## Circuit, conventions and claim

I take a differential CMOS LC oscillator at angular frequency $\omega_0$, period $T=2\pi/\omega_0$. Its bias current reaches the common source of the cross-coupled pair through a network that resonates at $2\omega_0$. The noise $i(t)$ is the zero-mean, stationary noise current of the bias source. I count the resonant network as part of the oscillator, so its effect is contained in the impulse-sensitivity function (ISF) $\Gamma$ for this current.

A small charge $\Delta q$ injected at phase $\theta=\omega_0t$ leaves a lasting phase shift $\Gamma(\theta)\,\Delta q/q_m$, where $q_m$ is a fixed reference charge. $\Gamma$ is real, bounded and $2\pi$-periodic. Adding the shifts linearly gives

$$\dot\phi(t)=\frac{\Gamma(\omega_0t)\,i(t)}{q_m}.$$

The mean and mean square over one period are

$$\Gamma_{dc}=\frac1{2\pi}\int_0^{2\pi}\Gamma\,d\theta,\qquad
\Gamma_{rms}^2=\frac1{2\pi}\int_0^{2\pi}\Gamma^2\,d\theta ,$$

so $\Gamma_{rms}$ includes the mean. I take $\Gamma_{dc}\neq0$.

Spectra are two-sided, $S(\omega)=\int R(s)e^{-i\omega s}ds$, with $R$ the autocorrelation. The current has

$$S_i(\omega)=S_w\left(1+\frac{\omega_{1f}}{|\omega|}\right),\qquad |\omega|>\omega_l ,$$

where the cutoff $\omega_l$ keeps the flicker power finite at low frequency. At $\omega_{1f}$ the flicker and white parts are equal. By phase noise I mean $S_\phi(\omega)=S_{\dot\phi}(\omega)/\omega^2$ at offset $\omega>0$. Its corner $\omega_c$ is where the $1/\omega^3$ and $1/\omega^2$ asymptotes cross. I want to show, for $\omega_{1f}\ll\omega_0$ and $\omega_c>\omega_l$,

$$\boxed{\;\omega_c=\omega_{1f}\left(\frac{\Gamma_{dc}}{\Gamma_{rms}}\right)^2\;}$$

## Route 1: fold the spectrum

I expand the ISF as $\Gamma(\theta)=\sum_n g_ne^{in\theta}$, with $g_{-n}=g_n^*$ and $g_0=\Gamma_{dc}$. The product $\Gamma i$ has a periodically varying autocorrelation. I average it over one period:

$$\overline{R}_{\dot\phi}(s)=\frac{R_i(s)}{q_m^2}\,\frac1T\int_0^T\Gamma(\omega_0t+\omega_0s)\,\Gamma(\omega_0t)\,dt
=\frac{R_i(s)}{q_m^2}\sum_n|g_n|^2e^{in\omega_0s}.$$

The $n$-th exponential shifts the current spectrum by $n\omega_0$:

$$S_{\dot\phi}(\omega)=\frac1{q_m^2}\sum_n|g_n|^2S_i(\omega-n\omega_0).$$

Noise near every harmonic with $g_n\neq0$ therefore reaches the same offset. The white parts add up by Parseval's theorem, $\sum_n|g_n|^2=\Gamma_{rms}^2$. I keep the flicker part of the $n=0$ term separate and collect the other flicker parts in $\rho$:

$$S_\phi(\omega)=\frac{S_w}{q_m^2\omega^2}\left[\Gamma_{rms}^2+\Gamma_{dc}^2\frac{\omega_{1f}}{\omega}+\rho(\omega)\right],\qquad
\rho(\omega)=\sum_{n\ne0}|g_n|^2\frac{\omega_{1f}}{|\omega-n\omega_0|}.$$

For $\omega_l<\omega<\omega_0/2$, each denominator in $\rho$ is at least $\omega_0/2$. Hence

$$0\le\rho(\omega)\le\frac{2\omega_{1f}}{\omega_0}\left(\Gamma_{rms}^2-\Gamma_{dc}^2\right).$$

Relative to $\Gamma_{rms}^2$, this remainder vanishes as $\omega_{1f}/\omega_0\to0$. Two asymptotes are left:

$$S_\phi^{(2)}=\frac{S_w\Gamma_{rms}^2}{q_m^2\omega^2},\qquad
S_\phi^{(3)}=\frac{S_w\Gamma_{dc}^2\,\omega_{1f}}{q_m^2\omega^3}.$$

Setting them equal gives $\Gamma_{dc}^2\omega_{1f}/\omega_c=\Gamma_{rms}^2$, which is the claim.

## Route 2: count phase steps, one per period

Now I use no Fourier series of $\Gamma$. I split the current into uncorrelated parts, $i=w+f$. The part $w$ is white, with $R_w(s)=S_w\delta(s)$. The part $f$ is slow: $S_f=S_w\omega_{1f}/|\omega|$ for $\omega_l<|\omega|<\omega_h$ and zero above $\omega_h$, with $\omega_hT\ll1$ and $\omega_c<\omega_h$.

Over period $k$ the phase advances by

$$\Delta_k=\phi_{k+1}-\phi_k=\frac1{q_m}\int_{kT}^{(k+1)T}\Gamma(\omega_0t)\,[w(t)+f(t)]\,dt .$$

**White steps.** Different periods do not overlap, so their white steps are uncorrelated. Within one period the delta function leaves a single integral:

$$\langle\Delta^w_k\Delta^w_m\rangle=\delta_{km}\frac{S_w}{q_m^2}\int_0^T\Gamma^2(\omega_0t)\,dt
=\delta_{km}\frac{S_w\Gamma_{rms}^2T}{q_m^2}.$$

**Flicker steps.** A component of $f$ at frequency $\omega$ passes into the step with gain

$$H(\omega)=\frac1{q_m}\int_0^T\Gamma(\omega_0t)e^{i\omega t}dt .$$

Because $|e^{i\omega t}-1|\le|\omega|t$,

$$\left|H(\omega)-\frac{T\Gamma_{dc}}{q_m}\right|\le\frac{T\,|\omega|T}{2q_m}\max|\Gamma| .$$

To leading order in $\omega T$, the slow current is constant during a period and $\Delta_k^f=T\Gamma_{dc}f(kT)/q_m$. The positive and negative parts of $\Gamma$ cancel, apart from the mean.

**Spectra of the steps.** For a sequence with correlations $r_m$ I use $P(\omega)=T\sum_mr_me^{-i\omega mT}$, $|\omega|<\pi/T$. The white steps have $r_m=0$ for $m\neq0$. The samples of $f$ have no aliases, because $\omega_h<\pi/T$, so their $P$ equals $S_f$. Thus

$$P_\Delta^w=\frac{T^2S_w\Gamma_{rms}^2}{q_m^2},\qquad
P_\Delta^f(\omega)=\frac{T^2\Gamma_{dc}^2}{q_m^2}\,\frac{S_w\omega_{1f}}{\omega}.$$

**From steps to phase.** The difference $\phi_{k+1}-\phi_k$ multiplies a component of the phase by $e^{i\omega T}-1$. Therefore

$$P_\phi(\omega)=\frac{P_\Delta^w+P_\Delta^f(\omega)}{4\sin^2(\omega T/2)} .$$

For $\omega T\ll1$ the denominator tends to $\omega^2T^2$. The white steps then give a $1/\omega^2$ law and the flicker steps a $1/\omega^3$ law. The common denominator drops out where they cross:

$$\Gamma_{rms}^2=\Gamma_{dc}^2\frac{\omega_{1f}}{\omega_c}
\quad\Longrightarrow\quad
\omega_c=\omega_{1f}\left(\frac{\Gamma_{dc}}{\Gamma_{rms}}\right)^2 .$$

## Applying it to the common source

I assume the two halves of the oscillator are identical and that exchanging them maps the steady oscillation onto itself, shifted by $T/2$. A current pulse into the common source is unchanged by the exchange. A pulse applied half a period later therefore produces the same phase shift:

$$\Gamma(\theta+\pi)=\Gamma(\theta).$$

All odd harmonics of this ISF vanish. I use the simplest model with a mean and a second harmonic,

$$\Gamma(\theta)=\gamma_0+\gamma_2\cos(2\theta+\psi),\qquad
\Gamma_{dc}=\gamma_0,\qquad \Gamma_{rms}^2=\gamma_0^2+\tfrac12\gamma_2^2 .$$

The oscillation frequency is set to 5 GHz. I assume a current-noise corner $\omega_{1f}/2\pi$ of 1 MHz, and for case A the coefficients $\gamma_0=$ 0.05 and $\gamma_2=$ 0.4. Case B halves $\gamma_0$; case C doubles $\gamma_2$ instead. These are model cases, with $S_w$, $q_m$ and $\omega_{1f}$ held fixed.

| Case | $\gamma_0$ | $\gamma_2$ | $\Gamma_{rms}$ | $\omega_c/2\pi$ (kHz) |
|---|---:|---:|---:|---:|
| A | 0.05 | 0.4 | 0.287 | 30.3 |
| B | 0.0250 | 0.4 | 0.284 | 7.75 |
| C | 0.05 | 0.800 | 0.568 | 7.75 |

Cases B and C have the same corner, but C has four times the phase-noise power of B at every offset, because its ISF is twice as large. Going from A to C lowers the corner by raising the white-noise contribution; the $1/\omega^3$ asymptote stays where it was. Going from A to B lowers that asymptote by a factor of four. So when I tune the common-source resonance, I have to follow $\Gamma_{dc}$ and $\Gamma_{rms}$ separately: the corner gives me their ratio alone.

Offset frequency $\omega/2\pi$ is varied in the plot of $q_m^2\omega^2S_\phi/S_w$ for the three cases, with $\omega_{1f}/2\pi$ fixed at 1 MHz and the folded flicker $\rho$ left out. In this scaling the $1/\omega^2$ asymptote is level and the $1/\omega^3$ asymptote falls as $1/\omega$. Curve C approaches A at low offsets, B approaches A at high offsets, and B and C keep a constant separation.

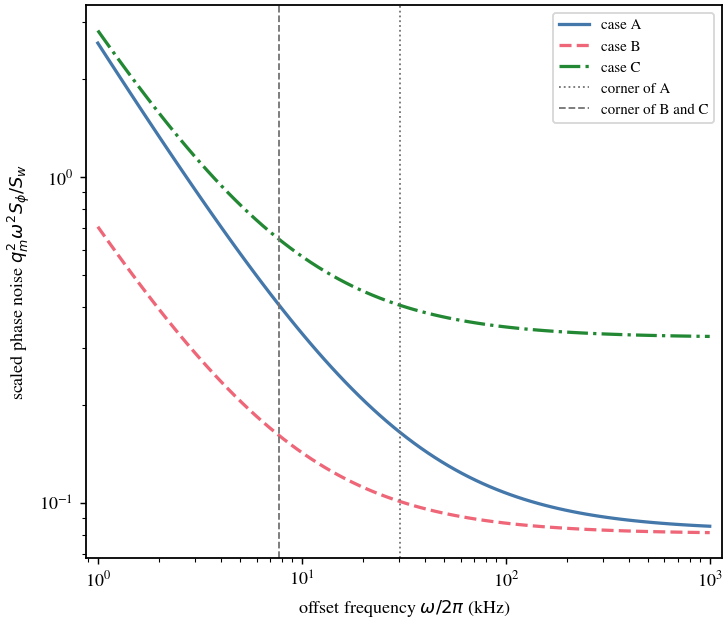

The bound from Route 1 also tells me what the folded flicker does here. It can raise the $1/\omega^2$ coefficient by a fraction of at most $2\omega_{1f}/\omega_0=$ 4.00 × 10⁻⁴.

## What each route assumes

**Both routes** assume a linear phase response with a periodic ISF, a stationary current noise with the stated white and $1/|\omega|$ parts, $\Gamma_{dc}\ne0$, and a corner above $\omega_l$ and far below $\omega_0$.

**Route 1** assumes that the current spectrum is known around the harmonics as well as near zero frequency. It averages the autocorrelation over the oscillation period and takes $\omega_{1f}/\omega_0\to0$ to remove the folded flicker. It needs no split of the current into uncorrelated processes.

**Route 2** assumes that split. Its white part has no memory from one period to the next, and its flicker part is confined to frequencies far below $\omega_0$. Folded flicker is thus excluded at the start, and the mean of the ISF appears because the slow current is constant over a period to leading order.